# Capacitance loss by depletion of a boron-doped SiGe plate

A capacitor has a metal storage electrode, a dielectric and a p-type SiGe plate. When the storage electrode is biased positive relative to the plate, holes leave the plate's interface with the dielectric. The depleted layer acts in series with the dielectric and lowers the capacitance to

$$C=\frac{C_i}{\sqrt{1+\dfrac{2C_i^2V}{qN\varepsilon_s}}},\qquad V\ge 0 .$$

## Model and conventions

- $C=dQ/dV$ is the differential capacitance per area. $C_i$ is the capacitance per area of the dielectric alone and does not depend on bias.
- $V$ is the voltage of the storage electrode relative to the neutral plate, measured from flat band. It includes both the change of the voltage across the dielectric and the band bending in the plate.
- $N$ is the uniform density of ionized boron acceptors, $\varepsilon_s$ the absolute permittivity of the plate and $q>0$ the elementary charge.
- The coordinate $x$ starts at the interface between dielectric and plate and points into the plate. Full depletion means a charge density $-qN$ for $0<x<W$ and a neutral, field-free plate for $x>W$.
- $Q=qNW$ is the magnitude of the depletion charge per area. The storage electrode gains the same charge $+Q$ relative to flat band.

The geometry is planar, the plate is thicker than $W$, and the metal electrode has no internal voltage drop. Charges in the dielectric and at its interfaces do not change with bias, so they affect the flat-band voltage but not the relations below. There is no inversion layer, and the holes follow the bias without delay.

The abbreviation

$$u=\frac{2C_i^2V}{qN\varepsilon_s}$$

turns the result into $C/C_i=1/\sqrt{1+u}$.

## Derivation 1: potential, total charge, derivative

This route finds the total charge at a given voltage and then differentiates it.

**Step 1: band bending.** Let $\phi(x)$ be the change of the electrostatic potential from flat band, with $\phi=0$ in the neutral plate. Poisson's equation in the depleted layer is

$$\frac{d^2\phi}{dx^2}=\frac{qN}{\varepsilon_s}.$$

At the edge $x=W$ both the potential and the field vanish. Two integrations give

$$\phi(x)=\frac{qN}{2\varepsilon_s}(W-x)^2,$$

so the band bending, expressed as a voltage, is

$$\phi_s=\phi(0)=\frac{qNW^2}{2\varepsilon_s}=\frac{Q^2}{2qN\varepsilon_s}.$$

**Step 2: voltage balance.** The voltage across the dielectric has changed by $Q/C_i$ since flat band. The two contributions add up to

$$V=\frac{Q}{C_i}+\frac{Q^2}{2qN\varepsilon_s}.$$

**Step 3: charge.** This is a quadratic equation for $Q$. Its non-negative root is

$$Q=\frac{qN\varepsilon_s}{C_i}\left(\sqrt{1+\frac{2C_i^2V}{qN\varepsilon_s}}-1\right).$$

**Step 4: capacitance.** The derivative of the square root with respect to $V$ is

$$\frac{d}{dV}\sqrt{1+u}=\frac{1}{2\sqrt{1+u}}\,\frac{2C_i^2}{qN\varepsilon_s}=\frac{C_i^2}{qN\varepsilon_s\sqrt{1+u}}.$$

Multiplication by the prefactor $qN\varepsilon_s/C_i$ gives

$$C=\frac{dQ}{dV}=\frac{C_i}{\sqrt{1+u}},$$

which is the stated result.

## Derivation 2: small-signal response and a differential equation

This route follows the capacitance itself from flat band upward. It needs neither the parabolic potential nor the quadratic equation for the charge.

**Step 1: response at a fixed depletion width.** Raise the charge on the storage electrode by a small amount $dQ$. The compensating charge $-dQ$ appears at the depletion edge, where holes withdraw and uncover further acceptors. By Gauss's law the electric displacement between the storage electrode and this edge rises by $dQ$ everywhere. To first order the voltage therefore rises by

$$dV=\frac{dQ}{C_i}+\frac{W}{\varepsilon_s}\,dQ,$$

and hence

$$\frac1C=\frac1{C_i}+\frac{W}{\varepsilon_s}.$$

**Step 2: motion of the edge.** The added charge widens the depleted layer by $dW=dQ/(qN)$. With $dQ=C\,dV$,

$$\frac{dW}{dV}=\frac{C}{qN}.$$

**Step 3: equation for the capacitance.** Differentiate the series formula at constant $C_i$:

$$\frac{d}{dV}\left(\frac1C\right)=\frac1{\varepsilon_s}\frac{dW}{dV}=\frac{C}{qN\varepsilon_s}.$$

Multiplication by $2/C$ gives

$$\frac{d}{dV}\left(\frac1{C^2}\right)=\frac{2}{qN\varepsilon_s}.$$

**Step 4: integration.** At flat band $V=0$ and $W=0$, so $C=C_i$. The right-hand side is constant, and integration from flat band gives

$$\frac1{C^2}=\frac1{C_i^2}+\frac{2V}{qN\varepsilon_s}.$$

The positive root for $C$ is again $C_i/\sqrt{1+u}$.

## What each route assumes

Both routes use the model stated at the start: planar geometry, full depletion with an abrupt edge, constant $C_i$ and $\varepsilon_s$, bias-independent fixed charge, no inversion layer and holes that follow the bias. They use these premises in different ways.

**Derivation 1** assumes a known charge density throughout the depleted layer, because it integrates Poisson's equation across that layer. Uniform doping makes the band bending proportional to $Q^2$ and the voltage balance quadratic. The constant $C_i$ enters through the finite voltage change $Q/C_i$. Differentiation comes last.

**Derivation 2** assumes that a small added charge is compensated at the depletion edge. Uniform doping enters when the edge moves, and again when the slope of $1/C^2$ is integrated as a constant. The constant $C_i$ enters when the series formula is differentiated. The route also needs the starting value $C=C_i$ at flat band.

The second route shows what changes if the doping depends on depth while the other premises remain. Step 2 then contains the local density $N(W)$, and

$$\frac{d}{dV}\left(\frac1{C^2}\right)=\frac{2}{qN(W)\varepsilon_s}.$$

The slope at a given bias depends on the doping at the depletion edge. The closed formula for $C$ requires this slope to be constant.

## Worked model

Take a model plate with an assumed acceptor density of 10²⁰ cm$^{-3}$ and an assumed relative permittivity of 13. The dielectric has an assumed thickness of 6 nm and an assumed relative permittivity of 40, and $C_i$ is its absolute permittivity divided by its thickness. The depleting voltage is $V=$ 0.5 V.

| Quantity | Expression | Model value |
|---|---|---|
| Depletion parameter | $u$ | 1.89 |
| Depletion width | $W=(\varepsilon_s/C_i)(\sqrt{1+u}-1)$ | 1.36 nm |
| Band bending | $qNW^2/(2\varepsilon_s)$ | 0.130 V |
| Dielectric voltage change | $qNW/C_i$ | 0.370 V |
| Capacitance ratio | $C/C_i$ | 0.588 |
| Differential loss | $1-C/C_i$ | 41.2 % |

The two voltages add up to $V$, as the balance in Derivation 1 requires.

## Consequences for the cell capacitor

**Stored charge.** The charge taken up between flat band and $V$ follows from the total charge in Derivation 1. Dividing it by $V$ gives

$$\frac{Q}{V}=\frac{2C_i}{1+\sqrt{1+u}}.$$

For $V>0$ this exceeds the differential capacitance, because $2\sqrt{1+u}>1+\sqrt{1+u}$. In the model, $Q/(C_iV)$ is 0.741, so the charge loss is 25.9 %, compared with a differential loss of 41.2 %. A calculation of the charge delivered over a finite voltage swing must use the difference of $Q$ between its end points.

**A ceiling set by the plate.** The integrated equation of Derivation 2 shows that, at fixed $V>0$,

$$C<\sqrt{\frac{qN\varepsilon_s}{2V}}$$

for every finite $C_i$. A larger $C_i$ brings $C$ closer to this ceiling but cannot raise the ceiling. In the model it lies at 0.728 of $C_i$.

Step 4 of Derivation 2, the integration from flat band, is plotted as $C$ against $C_i$, with the voltage fixed at 0.5 V, the acceptor density at 10²⁰ cm$^{-3}$ and the relative permittivity of the plate at 13. At small $C_i$ the capacitance follows the dielectric alone, and at large $C_i$ it levels off below the ceiling. The model dielectric lies in the bend between these two regimes.

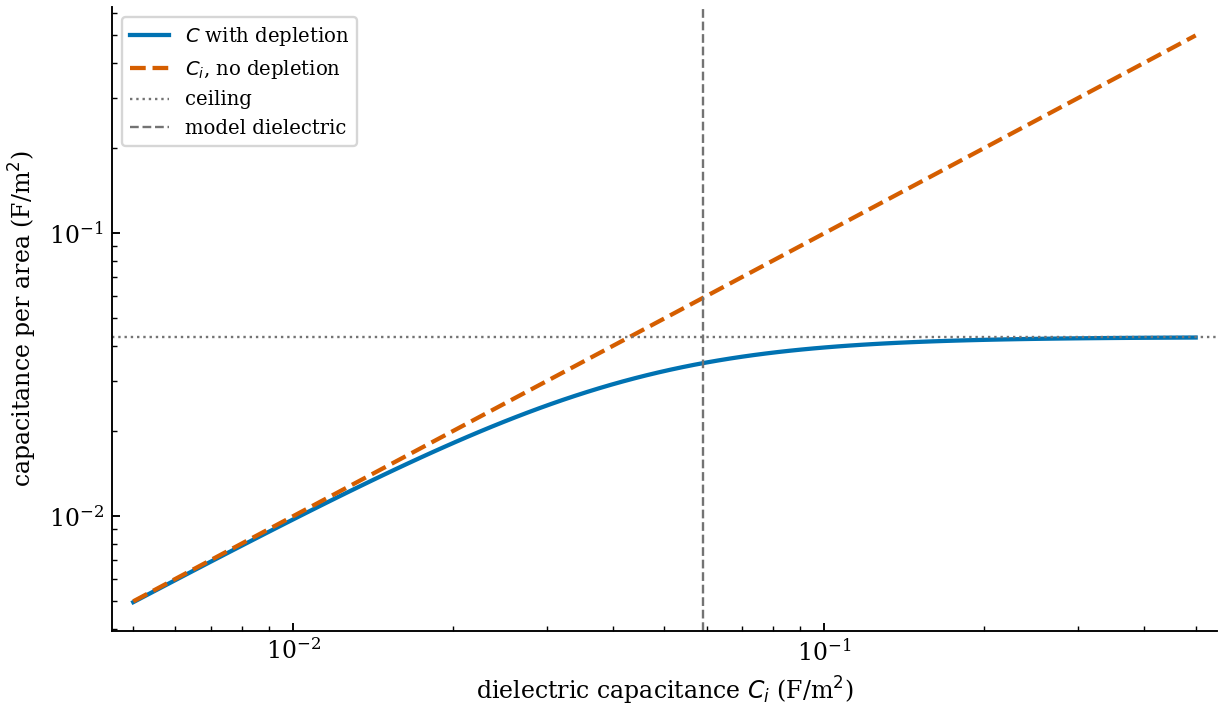

**Doping for a permitted loss.** Let $\lambda$ be the permitted differential loss, with $0<\lambda<1$. Setting $C/C_i=1-\lambda$ gives

$$N=\frac{2C_i^2V}{q\varepsilon_s\left[(1-\lambda)^{-2}-1\right]}.$$

Since $C$ rises with $N$ at fixed $V$, this is the lowest density that meets the limit. For a permitted loss of 10 %, the model requires 8.05 × 10²⁰ ionized acceptors per cm$^3$. The required density grows as $C_i^2$: at fixed $V$, $\varepsilon_s$ and $\lambda$, doubling the dielectric capacitance calls for four times the active doping.